# Hamiltonian of mean force and strong-coupling thermodynamic functions

## Statement

A system with a finite-dimensional state space is coupled to a bath,

$$H_{\rm tot}(\lambda)=H_S(\lambda)+H_B+H_I .$$

The control parameter $\lambda$ enters through $H_S$, and none of the three terms depends on temperature. With $\beta=1/k_BT$, the partition functions $Z_{\rm tot}={\rm tr}\,e^{-\beta H_{\rm tot}}$ and $Z_B={\rm tr}_B\,e^{-\beta H_B}$ are taken to be finite for every $\beta>0$. Equilibrium means the Gibbs state of the whole, $\rho_{\rm tot}=e^{-\beta H_{\rm tot}}/Z_{\rm tot}$, and the reduced state is $\rho={\rm tr}_B\,\rho_{\rm tot}$. The averages $\langle\cdot\rangle$, $\langle\cdot\rangle_{\rm tot}$ and $\langle\cdot\rangle_B$ refer to $\rho$, to $\rho_{\rm tot}$ and to the Gibbs state of the uncoupled bath. The derivative $\partial_\beta$ is taken at fixed $\lambda$.

The **Hamiltonian of mean force** is the system operator

$$H^*(\beta,\lambda)=-\frac1\beta\ln\frac{{\rm tr}_B\,e^{-\beta H_{\rm tot}}}{Z_B}. \tag{1}$$

The partial trace is positive definite, because each of its expectation values is a sum of expectation values of $e^{-\beta H_{\rm tot}}$. Its matrix elements are sums of Boltzmann factors with bounded coefficients, which converge uniformly for ${\rm Re}\,\beta\ge\beta_0>0$. Hence $H^*$ is a well-defined Hermitian matrix, analytic in $\beta$ for $\beta>0$.

The thermodynamic functions of the open system are defined by

$$Z^*=\frac{Z_{\rm tot}}{Z_B},\qquad F^*=-\frac{\ln Z^*}{\beta},\qquad U^*=-\partial_\beta\ln Z^*,\qquad S^*=\frac{U^*-F^*}{T}. \tag{2}$$

Since $\ln Z^*=\ln Z_{\rm tot}-\ln Z_B$, each of $F^*$, $U^*$ and $S^*$ is the value for the whole minus that for the uncoupled bath. In particular $U^*=\langle H_{\rm tot}\rangle_{\rm tot}-\langle H_B\rangle_B$.

**Equilibrium.** At any coupling strength,

$$\rho=\frac{e^{-\beta H^*}}{Z^*},\qquad Z^*={\rm tr}_S\,e^{-\beta H^*}, \tag{3}$$

$$U^*=\langle H^*+\beta\,\partial_\beta H^*\rangle, \tag{4}$$

$$\frac{S^*}{k_B}=-{\rm tr}_S\,\rho\ln\rho+\beta^2\langle\partial_\beta H^*\rangle. \tag{5}$$

**Work.** Let the whole start in $\rho_{\rm tot}(\lambda_0)$ and evolve with the unitary operator $V$ generated by $H_{\rm tot}(\lambda(t))$, while $\lambda$ goes from $\lambda_0$ to $\lambda_f$ in a time $t_f$. The total energy is measured projectively at the beginning and at the end. The eigenvalues are $\mathcal E_i^0$ and $\mathcal E_j^f$, with projectors $\Pi_i^0$ and $\Pi_j^f$. The work and its probability are

$$W=\mathcal E_j^f-\mathcal E_i^0,\qquad p_{ji}=\frac{e^{-\beta\mathcal E_i^0}}{Z_{\rm tot}(\lambda_0)}\,{\rm tr}\big[\Pi_j^fV\,\Pi_i^0V^\dagger\big]. \tag{6}$$

With a bar for the average over $p_{ji}$, the Jarzynski equality holds at any coupling strength in the form

$$\overline{e^{-\beta W}}=e^{-\beta\Delta F^*},\qquad \Delta F^*=F^*(\beta,\lambda_f)-F^*(\beta,\lambda_0). \tag{7}$$

Both free energies are equilibrium values at the initial temperature. Jensen's inequality then gives $\overline W\ge\Delta F^*$.

**Exciton with pure dephasing.** A model quantum dot is either empty, $|0\rangle$, or holds one exciton, $|1\rangle$. With $n=|1\rangle\langle1|$, phonon energies $\varepsilon_k>0$ and real couplings $g_k$,

$$H_S=En,\qquad H_B=\sum_k\varepsilon_kb_k^\dagger b_k,\qquad H_I=n\sum_kg_k(b_k+b_k^\dagger). \tag{8}$$

The exciton energy $E$ is counted from a fixed exciton chemical potential. All three terms commute with $n$, so $n$ is conserved in time. For this model

$$H^*=(E-\Lambda)\,n,\qquad \Lambda=\sum_k\frac{g_k^2}{\varepsilon_k}, \tag{9}$$

where the polaron shift $\Lambda$ is independent of temperature.

## First derivation: operator algebra

### Reduced state

Exponentiating (1) gives ${\rm tr}_B\,e^{-\beta H_{\rm tot}}=Z_B\,e^{-\beta H^*}$. The trace over the system gives $Z_{\rm tot}=Z_B\,{\rm tr}_S\,e^{-\beta H^*}$. The second relation, and the ratio of the first to the second, are the two parts of (3).

### Internal energy

Put $K=\beta H^*$. The matrices $K$ and $\partial_\beta K$ need not commute, so the exponential is differentiated with Duhamel's formula,

$$\partial_\beta e^{-K}=-\int_0^1dx\;e^{-(1-x)K}\,(\partial_\beta K)\,e^{-xK}.$$

Under the trace, cyclic invariance joins the two exponentials into $e^{-K}$, and the integrand no longer depends on $x$. Therefore

$$\partial_\beta Z^*=-{\rm tr}_S\big[e^{-K}\partial_\beta K\big]=-Z^*\langle\partial_\beta K\rangle .$$

With $\partial_\beta K=H^*+\beta\,\partial_\beta H^*$ and the definition of $U^*$, this is (4).

### Entropy

From (3), $\ln\rho=-\beta H^*-\ln Z^*$, so the von Neumann entropy in units of $k_B$ is

$$-{\rm tr}_S\,\rho\ln\rho=\beta\langle H^*\rangle+\ln Z^* .$$

By (2) and (4),

$$\frac{S^*}{k_B}=\beta U^*+\ln Z^*=\beta\langle H^*\rangle+\ln Z^*+\beta^2\langle\partial_\beta H^*\rangle .$$

The first two terms on the right are the von Neumann entropy, which proves (5).

### Work

In the product $p_{ji}\,e^{-\beta W}$ the initial energy cancels:

$$\overline{e^{-\beta W}}=\frac1{Z_{\rm tot}(\lambda_0)}\sum_je^{-\beta\mathcal E_j^f}\sum_i{\rm tr}\big[\Pi_j^fV\,\Pi_i^0V^\dagger\big].$$

All terms are non-negative, so the order of summation is free. Completeness, $\sum_i\Pi_i^0=1$, and unitarity, $VV^\dagger=1$, reduce the inner sum to ${\rm tr}\,\Pi_j^f$, the degeneracy of the final level. The outer sum is then $Z_{\rm tot}(\lambda_f)$. Since $Z_B$ does not depend on $\lambda$,

$$\overline{e^{-\beta W}}=\frac{Z_{\rm tot}(\lambda_f)}{Z_{\rm tot}(\lambda_0)}=\frac{Z^*(\lambda_f)}{Z^*(\lambda_0)}, \tag{10}$$

which is (7).

### The exciton

Define displaced operators $\tilde b_k=b_k+n\,g_k/\varepsilon_k$, which obey the Bose commutation relations. Because $n^2=n$, completing the square in (8) gives

$$H_{\rm tot}=(E-\Lambda)\,n+\sum_k\varepsilon_k\tilde b_k^\dagger\tilde b_k . \tag{11}$$

In each sector of fixed $n$ the last term is unitarily equivalent to $H_B$, so its bath trace gives $Z_B$. Thus ${\rm tr}_B\,e^{-\beta H_{\rm tot}}=Z_B\,e^{-\beta(E-\Lambda)n}$, and (9) follows.

## Second derivation: path sums and the influence functional

For this route the bath is a finite set of harmonic modes with linear coupling,

$$H_B=\sum_k\varepsilon_kb_k^\dagger b_k,\qquad H_I=AX,\qquad X=\sum_kg_k(b_k+b_k^\dagger).$$

The Hermitian system operator $A$ need not commute with $H_S$.

### Eliminating the bath

Consider an ordered product of factors $e^{-c_jH_{\rm tot}}$, with later factors to the left and small complex steps $c_j$ that add up to $\beta$. The steps trace a contour from $s=0$ to $s=\beta$ in the complex plane. A real step is thermal, and a step $\pm i\delta/\hbar$ propagates forward or backward by a time $\delta$.

By the Trotter formula each factor may be replaced by $e^{-c_jH_S}e^{-c_jH_B}e^{-c_jAX}$ in the limit of small steps. At each coupling factor insert a complete set of eigenvectors $|q_j\rangle$ of $A$, with eigenvalues $a_j$. A path is a sequence of these eigenvectors. Its system weight $w_S$ is the product of the matrix elements of the system factors between successive eigenvectors.

For a given path, the bath trace divided by $Z_B$ is

$$\Big\langle\prod_je^{-c_ja_jX(s_j)}\Big\rangle_B,\qquad X(s)=e^{sH_B}Xe^{-sH_B}.$$

Here $s_j$ is the sum of the steps of free bath propagation that precede the $j$th coupling factor. Since $X(s)$ is linear in the mode operators, Wick's theorem gives this average as $e^\Phi$, with

$$\Phi=\frac12\sum_jc_j^2a_j^2\,C(0)+\sum_{j>l}c_jc_l\,a_ja_l\,C(s_j-s_l). \tag{12}$$

The kernel is $C(s)=\langle X(s)X\rangle_B$. With $b_k(s)=b_ke^{-s\varepsilon_k}$ and the Bose occupations $N_k=1/(e^{\beta\varepsilon_k}-1)$,

$$C(s)=\sum_kg_k^2\big[(N_k+1)e^{-s\varepsilon_k}+N_ke^{s\varepsilon_k}\big]=\sum_kg_k^2\,\frac{\cosh[\varepsilon_k(\beta/2-s)]}{\sinh(\beta\varepsilon_k/2)}.$$

The last form shows the symmetry

$$C(\beta-s)=C(s). \tag{13}$$

### Reduced state

On the straight contour along the real axis, the sum over paths from $q'$ to $q$ is a matrix element of ${\rm tr}_B\,e^{-\beta H_{\rm tot}}/Z_B$. By (1), in the limit of small steps,

$$\langle q|e^{-\beta H^*}|q'\rangle=\sum_{q'\to q}w_S\,\exp\Big[\int_0^\beta\!ds\int_0^s\!ds'\,a(s)\,C(s-s')\,a(s')\Big]. \tag{14}$$

Closing the paths into rings takes the system trace, so the sum over rings is both $Z_{\rm tot}/Z_B$ and ${\rm tr}_S\,e^{-\beta H^*}$. The open sum divided by the ring sum is the matrix element of $\rho$, which gives (3).

### Entropy and energy from replicas

There are two ways to build a ring of length $m\beta$ for a positive integer $m$. The first joins $m$ copies of (14) end to end, so that the kernel acts within each copy and not between copies. The result is $Y(m)={\rm tr}_S\,(e^{-\beta H^*})^m$. The second uses a single kernel, taken at inverse temperature $m\beta$, around the whole ring. The result is $Z^*(m\beta)$. The system weights of the two rings are the same.

Let $h_r(\beta)$ be the eigenvalues of $H^*$. Then

$$Y(m)=\sum_re^{-m\beta h_r(\beta)},\qquad Z^*(m\beta)=\sum_re^{-m\beta h_r(m\beta)}, \tag{15}$$

and these finite sums define both functions for all real $m>0$.

The eigenvalues of $\rho$ are $P_r=e^{-\beta h_r}/Z^*$, so $\sum_rP_r^m=Y(m)/Z^*(\beta)^m$. Differentiating the logarithm of this relation at $m=1$ gives

$$-{\rm tr}_S\,\rho\ln\rho=\ln Z^*-\partial_m\ln Y(m)\big|_{m=1}.$$

The definition (2) reads $S^*/k_B=\ln Z^*-\beta\,\partial_\beta\ln Z^*$, which has the same form with the second ring:

$$\frac{S^*}{k_B}=\ln Z^*-\partial_m\ln Z^*(m\beta)\big|_{m=1}.$$

By (15), the two derivatives are $-\beta\sum_rP_rh_r$ and $-\beta\sum_rP_r(h_r+\beta\,\partial_\beta h_r)$. Subtraction leaves

$$\frac{S^*}{k_B}+{\rm tr}_S\,\rho\ln\rho=\beta^2\sum_rP_r\,\partial_\beta h_r .$$

By Rellich's theorem, a Hermitian matrix analytic in one real parameter has eigenvalues and orthonormal eigenvectors $|r\rangle$ that can be chosen analytic, even at level crossings. The Hellmann–Feynman theorem then gives $\partial_\beta h_r=\langle r|\partial_\beta H^*|r\rangle$. The sum is $\langle\partial_\beta H^*\rangle$, which proves (5). The extra entropy term therefore comes from the difference between the influence functionals of the two rings.

Inserting (5) and $-\sum_rP_r\ln P_r=\beta\sum_rP_rh_r+\ln Z^*$ into $U^*=F^*+TS^*$ gives (4).

### Work from a folded contour

Summing the spectral decompositions in (6) writes the average as a ratio of traces,

$$\overline{e^{-\beta W}}=\frac{{\rm tr}\big[V^\dagger e^{-\beta H_{\rm tot}(\lambda_f)}V\big]/Z_B}{Z^*(\lambda_0)} .$$

The numerator is a ring sum on a contour with three branches. The forward branch runs from $0$ to $it_f/\hbar$. The thermal branch, with $\lambda=\lambda_f$, continues to $\beta+it_f/\hbar$. The backward branch returns to $\beta$. On the backward branch the three Trotter factors are written in the opposite order, so that it is the adjoint of the forward branch at any step size.

The coupling factors that belong to a time $t$ form a pair. They sit at $s=it/\hbar$ and $s=\beta+it/\hbar$, with steps $c=i\delta/\hbar$ and $-c$.

Start with the pair at $t=0$. The trace joins the two ends of the contour, so both members carry the same eigenvector $q$, with eigenvalue $a$. Their terms in (12) with any factor $l$ lying between them on the contour add up to

$$c\,c_l\,a\,a_l\big[C(s_l-it/\hbar)-C(\beta+it/\hbar-s_l)\big]=0,$$

by (13). Their terms with themselves and with each other add up to $c^2a^2[C(0)-C(\beta)]=0$.

The eigenvector $q$ has thus dropped out of $\Phi$. In $w_S$ it appears as $u|q\rangle\langle q|u^\dagger$, with $u=e^{-i\delta H_S(\lambda(t))/\hbar}$, and the sum over $q$ gives $uu^\dagger=1$. This forces the next pair, at $t=\delta$, to carry a common eigenvector, and the argument repeats. By induction both real-time branches disappear.

A ring on the thermal branch remains. The kernel depends on differences of positions, so the offset $it_f/\hbar$ has no effect, and the ring sum is $Z^*(\lambda_f)$. The average is $Z^*(\lambda_f)/Z^*(\lambda_0)$, which proves (7).

### The exciton

For (8), $A=n$ commutes with $H_S$, so the contributing paths are constant. Integrating the kernel twice over a stay of length $\tau$ in $|1\rangle$ gives

$$\int_0^\tau\!ds\int_0^s\!ds'\,C(s-s')=\Lambda\tau-\varphi(\tau), \tag{16}$$

$$\varphi(\tau)=\sum_k\frac{2g_k^2}{\varepsilon_k^2}\,\frac{\sinh(\varepsilon_k\tau/2)\,\sinh[\varepsilon_k(\beta-\tau)/2]}{\sinh(\beta\varepsilon_k/2)} .$$

The empty path has weight 1. Since $\varphi(\beta)=0$, the occupied path has weight $e^{-\beta E}e^{\beta\Lambda}$. Equation (14) then reproduces (9).

## Values for a model dot

### Polaron shift and thermodynamic functions

Take longitudinal acoustic phonons with $\varepsilon_k=\hbar vk$ at all wave numbers, in a medium of mass density $\mu$ and volume $\Omega$. Electron and hole share a normalized density proportional to $e^{-r^2/\ell^2}$, whose Fourier transform is $e^{-k^2\ell^2/4}$. With a band-gap deformation potential $D$, the coupling of the model is

$$g_k=D\sqrt{\frac{\hbar k}{2\mu v\Omega}}\;e^{-k^2\ell^2/4}.$$

The modes enter (9) through $\Lambda$, so the limit of large volume is taken in that sum:

$$\Lambda=\frac{D^2}{2\mu v^2}\int\frac{d^3k}{(2\pi)^3}\,e^{-k^2\ell^2/2}=\frac{D^2}{2(2\pi)^{3/2}\mu v^2\ell^3}.$$

Here $\partial_\beta H^*=0$. With the occupation $f=1/(e^{\beta(E-\Lambda)}+1)$, equations (4) and (5) become

$$U^*=(E-\Lambda)f,\qquad \frac{S^*}{k_B}=-f\ln f-(1-f)\ln(1-f).$$

By (11), the mean of $b_k$ in the occupied sector is $-g_k/\varepsilon_k$. The energy $U^*$ therefore consists of $Ef$ from the exciton, $-2\Lambda f$ from the interaction and $+\Lambda f$ stored in the displaced lattice.

Now sweep $E$ from $E_0$ to $E_f$. The number $n$ is conserved, and the last term of (11) does not change. Hence $W=(E_f-E_0)\,n$ at any sweep rate. With the initial occupation $f_0$,

$$\overline{e^{-\beta W}}=1-f_0+f_0\,e^{-\beta(E_f-E_0)}=\frac{1+e^{-\beta(E_f-\Lambda)}}{1+e^{-\beta(E_0-\Lambda)}}, \tag{17}$$

in agreement with (7).

The assumed parameters are $D$ = 10 eV, $\mu$ = 5500 kg/m³, $v$ = 5000 m/s and $\ell$ = 3 nm, so the numbers describe the model and not a particular material. At $T$ = 4 K, a sweep from $E_0$ = 0.5 meV to $E_f$ = −0.2 meV gives the following values.

| Quantity | Value |
|---|---|
| Polaron shift $\Lambda$ | 0.137 meV |
| Initial occupation $f_0$ | 0.259 |
| Initial $U^*$ | 0.0939 meV |
| Initial $S^*/k_B$ | 0.572 |
| $\Delta F^*$ | −0.344 meV |
| $\overline W$ | −0.181 meV |
| $\overline{e^{-\beta W}}$ | 2.71 |

### A temperature-dependent mean force

Extend the model by a mixing term $-J\sigma_x$ in $H_S$, where $\sigma_x=|0\rangle\langle1|+|1\rangle\langle0|$, and set $E=\Lambda$. Each jump of a path now carries a factor $J\,ds$. By (16), a single stay of length $\tau$ in $|1\rangle$ has weight $e^{-\varphi(\tau)}$. Define

$$\kappa(\beta)=\frac1\beta\int_0^\beta e^{-\varphi(\tau)}\,d\tau .$$

Paths with one jump give the off-diagonal element $\beta J\kappa$. Paths with two jumps add $J^2\int_0^\beta(\beta-\tau)e^{-\varphi(\tau)}d\tau$ to the element for $|0\rangle$. This equals $\beta^2J^2\kappa/2$, because $\varphi(\beta-\tau)=\varphi(\tau)$. The element for $|1\rangle$ is the same, since (13) joins the two end pieces of such a path into one stay. Thus

$$e^{-\beta H^*}=1+\beta J\kappa\,\sigma_x+\tfrac12\beta^2J^2\kappa+O(J^3),$$

and expanding the logarithm gives

$$H^*=-J\kappa\,\sigma_x-\tfrac12\beta J^2\kappa(1-\kappa)+O(J^3).$$

With $\langle\sigma_x\rangle=\beta J\kappa+O(J^3)$, the extra term in (5) is

$$\beta^2\langle\partial_\beta H^*\rangle=-\tfrac12(\beta J)^2\big[\kappa(1-\kappa)+\beta\,\partial_\beta\kappa\big]+O(J^4).$$

Odd powers are absent because reversing the sign of $|1\rangle$ reverses the sign of $J$.

As an example, replace the phonons by one mode of assumed energy $\varepsilon_1$ = 1 meV, with $g_1^2=\Lambda\varepsilon_1$ and the same $\Lambda$ and $T$. Then $\kappa$ = 0.943 and $\beta\,\partial_\beta\kappa$ = −0.0426, and the coefficient of $(\beta J)^2$ is −0.00538. At small nonzero $J$, the entropy $S^*/k_B$ of this model therefore lies below the von Neumann entropy.

The coefficient of $(\beta J)^2$ in the extra entropy term is plotted against temperature together with its two parts, for the single mode with $\varepsilon_1$ = 1 meV and $\Lambda$ = 0.137 meV held fixed. For $k_BT\ll\varepsilon_1$ the positive part $-\tfrac12\beta\,\partial_\beta\kappa$ dies away, and the coefficient levels off with the negative part $-\tfrac12\kappa(1-\kappa)$. At 4 K the two parts already cancel to a large extent, and on further warming their sum becomes much smaller than either.

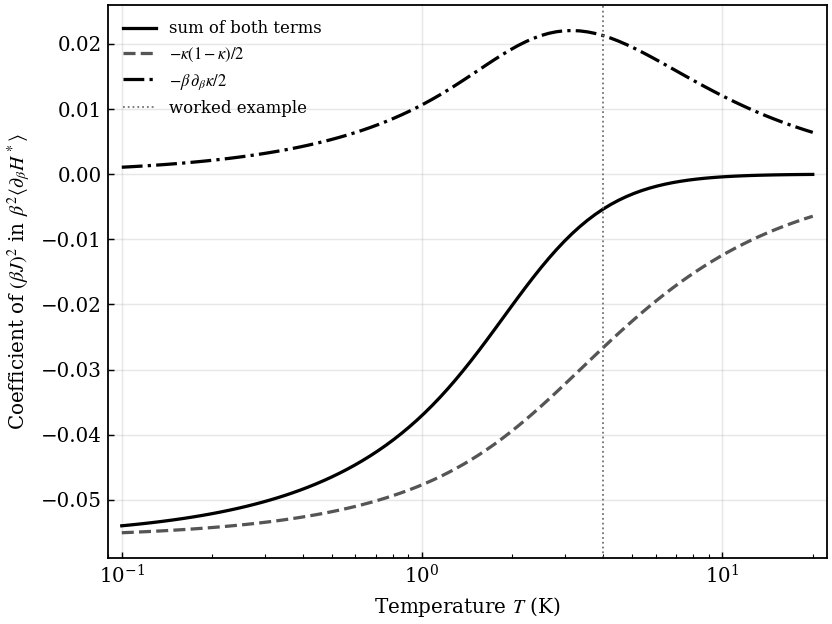

## What each route assumes

**Common premises.** Both routes use a finite-dimensional system, finite partition functions, a temperature-independent $H_{\rm tot}$ and the Gibbs state of the whole. Both take the uncoupled bath at the same temperature as the reference in (1) and (2). Neither expands in $H_I$. For (7), both need unitary evolution of the whole and work defined by the two measurements of total energy in (6). Neither requires slow driving or equilibrium at the end.

The premise on the initial state cannot be dropped. If the dot of (8) starts in the product of the uncoupled Gibbs states, $W$ is still $(E_f-E_0)n$, but $f_0$ lacks the polaron shift. The average is then (17) with $\Lambda=0$, which is 2.26 instead of 2.71.

**Operator route.** It places no condition on the form of $H_B$ or $H_I$, so it covers anharmonic baths and nonlinear couplings. The equilibrium part uses the differentiability of the matrix $H^*$ and the cyclic invariance of the trace. The work part uses completeness and unitarity, and it remains valid if $H_I$ also depends on $\lambda$. If $H_B$ depends on $\lambda$, the first equality in (10) still holds, and the right side of (7) gains the factor $Z_B(\lambda_f)/Z_B(\lambda_0)$.

**Path-sum route.** It assumes a harmonic bath with linear coupling, which Wick's theorem needs for (12), and convergence of the sliced sums as the steps shrink. In return, the bath enters through the single function $C(s)$, and (14) gives a formula for $H^*$. The replica step uses the finite spectrum of $H^*$ to extend (15) to real $m$, and its analyticity to differentiate the eigenvalues. The work step uses the unitarity of the system factors and the symmetry (13), with the same coupling $AX$ on all three branches.